\section{Switching threshold of direct-coupled enhancement-depletion GaN logic}

A direct-coupled inverter contains two n-channel GaN transistors. The driver is an enhancement transistor with threshold $V_E>0$; its source is grounded, its gate is the input at potential $V_I$, and its drain is the output at potential $V_O$. The load is a depletion transistor with threshold $V_D<0$; its drain is at the supply $V_{DD}$, and its gate and source are both tied to the output. All potentials are measured from ground. The aim is to find the input at which the inverter switches and the range of supplies over which this input stays fixed.

\subsection{Premises}

\begin{enumerate}
\item Each transistor obeys the square law. With overdrive $u=v_{GS}-V_T$, where $V_T$ is its threshold, and drain-source voltage $v\ge 0$, the drain current is
\begin{equation}
i(u,v)=
\begin{cases}
0, & u\le 0,\\
k\left(uv-\tfrac12 v^2\right), & 0\le v\le u \quad\text{(triode)},\\
\tfrac12 k u^2, & v\ge u>0 \quad\text{(saturation)}.
\end{cases}
\label{eq:dcl-law}
\end{equation}
\item The thresholds and the transconductance parameters $k_E$ (driver) and $k_D$ (load) are constants, independent of the terminal potentials and of time.
\item The gates draw no current, and the circuit is static.
\item The supply satisfies $V_{DD}>V_E$.
\end{enumerate}

Define the driver-to-load ratio and the magnitude of the depletion threshold by
\begin{equation}
b=\frac{k_E}{k_D},\qquad d=|V_D|=-V_D .
\end{equation}
The switching threshold $V_M$ is the input at which output and input are equal, $V_I=V_O=V_M$.

For fixed $u>0$, the derivative $\partial i/\partial v$ equals $k(u-v)>0$ in the triode range below $v=u$ and vanishes in saturation. The current is continuous at $v=u$. It therefore never decreases as $v$ rises, a property used repeatedly below.

\subsection{Current balance at the threshold}

The load has $v_{GS}=0$, so its overdrive is $0-V_D=d$ at every output potential. Its drain-source voltage is $V_{DD}-V_O$. The driver has overdrive $V_I-V_E$ and drain-source voltage $V_O$. No current leaves the output node through a gate, so the two drain currents are equal.

Set $V_I=V_O=v$. A conducting driver is then saturated, because $v>v-V_E$ when $V_E>0$. Its current is zero for $v\le V_E$ and $\tfrac12k_E(v-V_E)^2$ for $v>V_E$. The load current is positive for $v<V_{DD}$, zero at $v=V_{DD}$, and never increases with $v$.

There is exactly one balance point. For $v\le V_E$ the driver is off while the load current is positive, so no balance exists. Between $V_E$ and $V_{DD}$ the driver current minus the load current is continuous and strictly increasing; it is negative at $V_E$ and positive at $V_{DD}$. It thus vanishes once, at $v=V_M$ with $V_E<V_M<V_{DD}$.

Suppose that the load is also saturated at this point. Equation~\eqref{eq:dcl-law} gives
\begin{equation}
\tfrac12 k_E(V_M-V_E)^2=\tfrac12 k_D d^2 .
\end{equation}
Dividing by $\tfrac12k_D$ and taking the positive root, as required by $V_M>V_E$, yields
\begin{equation}
\boxed{V_M=V_E+\frac{|V_D|}{\sqrt b}} .
\label{eq:dcl-vm}
\end{equation}

The load is saturated if $V_{DD}-V_M\ge d$, which is the supply condition
\begin{equation}
V_{DD}\ge V_{\min},\qquad
V_{\min}=V_M+d=V_E+d\left(1+\frac1{\sqrt b}\right),
\label{eq:dcl-vmin}
\end{equation}
with $V_M$ taken from \eqref{eq:dcl-vm}. When this condition holds, \eqref{eq:dcl-vm} satisfies the current balance, and uniqueness makes it the threshold. The supply does not enter its value.

\subsection{The output step}

The transfer curve shows that the inverter switches at this input. Let $x=V_I-V_E$ and keep $V_{DD}\ge V_{\min}$.

\paragraph{Input below threshold.} For $V_I\le V_E$ the driver is off, the load current must vanish, and $V_O=V_{DD}$. For $V_E<V_I<V_M$ one has $0<x<d/\sqrt b$. The driver current is at most $\tfrac12k_Ex^2<\tfrac12k_Dd^2$, so the load cannot be saturated. Hence $V_O>V_{DD}-d\ge V_M>x$, and the driver is saturated. With $w=V_{DD}-V_O$, the balance is
\begin{equation}
\tfrac12 b x^2=dw-\tfrac12w^2
\quad\Longrightarrow\quad
w=d-\sqrt{d^2-bx^2},
\end{equation}
where the smaller root is taken because $w<d$. Therefore
\begin{equation}
V_O=V_{DD}-d+\sqrt{d^2-bx^2}.
\label{eq:dcl-high}
\end{equation}

\paragraph{Input above threshold.} For $V_I>V_M$ one has $x>d/\sqrt b$. The load current is at most $\tfrac12k_Dd^2<\tfrac12k_Ex^2$, so the driver is in its triode range and $V_O<x$. With a saturated load, the balance is
\begin{equation}
b\left(xV_O-\tfrac12V_O^2\right)=\tfrac12d^2
\quad\Longrightarrow\quad
V_O=x-\sqrt{x^2-\frac{d^2}{b}} .
\label{eq:dcl-low}
\end{equation}
To confirm that the load is saturated, rewrite the result as
\begin{equation}
V_O=\frac{d^2/b}{x+\sqrt{x^2-d^2/b}}<\frac{d}{\sqrt b}=V_M-V_E<V_M\le V_{DD}-d .
\end{equation}
This is the sole solution, since the driver current rises strictly with $V_O$ in its triode range while the load current does not rise.

\paragraph{Input at threshold.} As $V_I$ approaches $V_M$ from below, \eqref{eq:dcl-high} tends to $V_{DD}-d$. From above, \eqref{eq:dcl-low} tends to $d/\sqrt b$. The output thus falls by
\begin{equation}
\Delta V_O=V_{DD}-d-\frac{d}{\sqrt b}=V_E+(V_{DD}-V_{\min})\ge V_E>0 .
\end{equation}
At $V_I=V_M$ both transistors are saturated for every output between these two limits, and their currents agree throughout. The point $V_O=V_M$ belongs to this interval because $d/\sqrt b<V_M\le V_{DD}-d$.

\subsection{Loss of supply independence}

For $V_E<V_{DD}<V_{\min}$ the load is in its triode range at the threshold: a saturated load would lead back to \eqref{eq:dcl-vm} and then require $V_{DD}\ge V_{\min}$. With $w=V_{DD}-V_M<d$, the balance becomes
\begin{equation}
b(V_M-V_E)^2=2dw-w^2 .
\end{equation}
Differentiate with respect to $V_{DD}$, using $dw/dV_{DD}=1-dV_M/dV_{DD}$, and collect the derivative:
\begin{equation}
\frac{dV_M}{dV_{DD}}=\frac{d-w}{b(V_M-V_E)+d-w}>0 .
\label{eq:dcl-slope}
\end{equation}
The threshold therefore rises with the supply below $V_{\min}$. Under the stated premises, its supply independence holds from $V_{\min}$ upward.

\subsection{Undervoltage-lockout comparator}

Let an unloaded resistive divider feed the fraction $r$ of the supply to the inverter input, with $0<r<1$, so that $V_I=rV_{DD}$. The same supply feeds the load. Setting $V_I=V_M$ gives the trip supply
\begin{equation}
V_{\mathrm{trip}}=\frac{V_M}{r}=\frac1r\left(V_E+\frac{|V_D|}{\sqrt b}\right),
\label{eq:dcl-trip}
\end{equation}
provided that $V_{\mathrm{trip}}\ge V_{\min}=V_M+d$, or equivalently
\begin{equation}
r\le\frac{V_M}{V_M+d}.
\end{equation}
For $V_{\min}\le V_{DD}<V_{\mathrm{trip}}$, the input lies below $V_M$ and the output is high, which signals lockout: it equals $V_{DD}$ while $rV_{DD}\le V_E$ and follows \eqref{eq:dcl-high} once $rV_{DD}>V_E$. Above $V_{\mathrm{trip}}$ the output follows the low branch \eqref{eq:dcl-low}, which releases it.

\paragraph{Numerical illustration.} Consider a model comparator stage with $b=$ 10. Its assumed parameters are $V_E=$ 1.0 V, $|V_D|=$ 2.0 V and $r=$ 0.2. Equation~\eqref{eq:dcl-vm} gives $V_M=$ 1.63 V, and \eqref{eq:dcl-vmin} gives $V_{\min}=$ 3.63 V. The trip supply from \eqref{eq:dcl-trip} is $V_{\mathrm{trip}}=$ 8.16 V, which exceeds $V_{\min}$, so the load is saturated at the trip point. At a supply of 0.95 times $V_{\mathrm{trip}}$, \eqref{eq:dcl-high} gives an output of 6.74 V; at 1.05 times $V_{\mathrm{trip}}$, \eqref{eq:dcl-low} gives 0.383 V. The model stage thus asserts lockout at the first supply and releases it at the second.

$V_{DD}$ is varied in the plot of the switching threshold $V_M$ and the divider input $rV_{DD}$, with $b=$ 10, $V_E=$ 1.0 V, $|V_D|=$ 2.0 V and $r=$ 0.2 held fixed. The threshold rises with the supply up to $V_{\min}$ and is constant from there on. The divider input crosses this constant level at $V_{\mathrm{trip}}$.

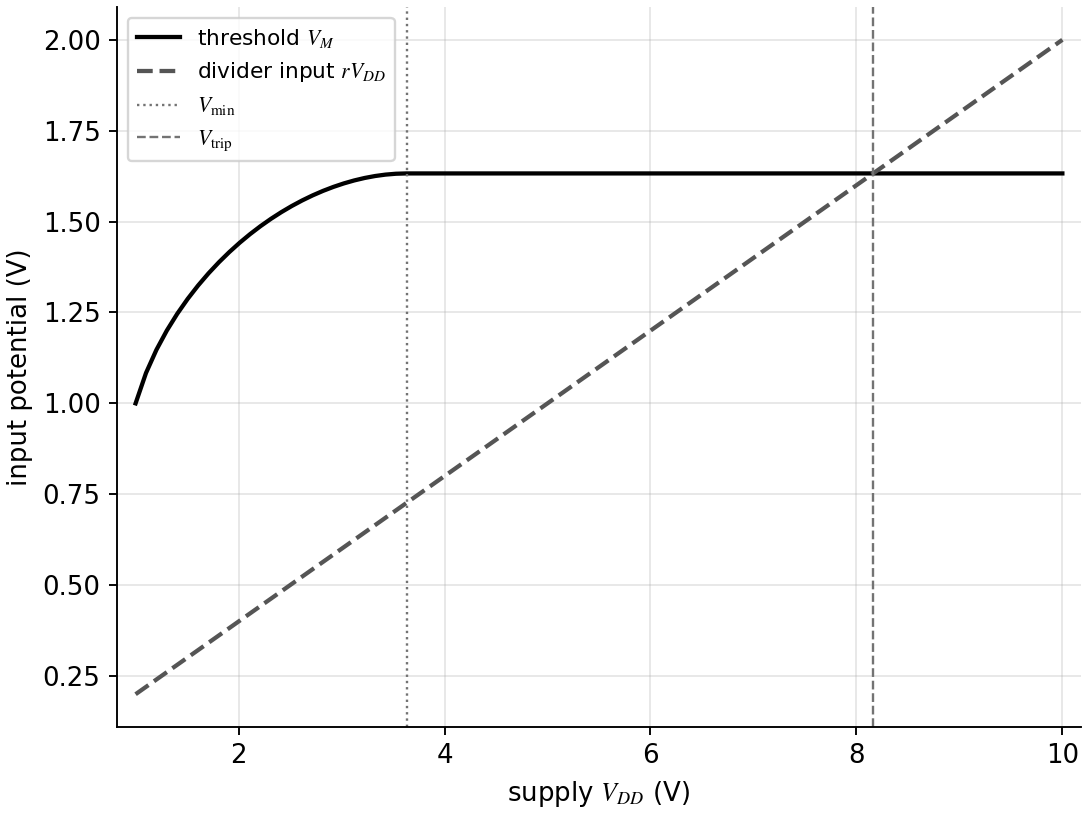

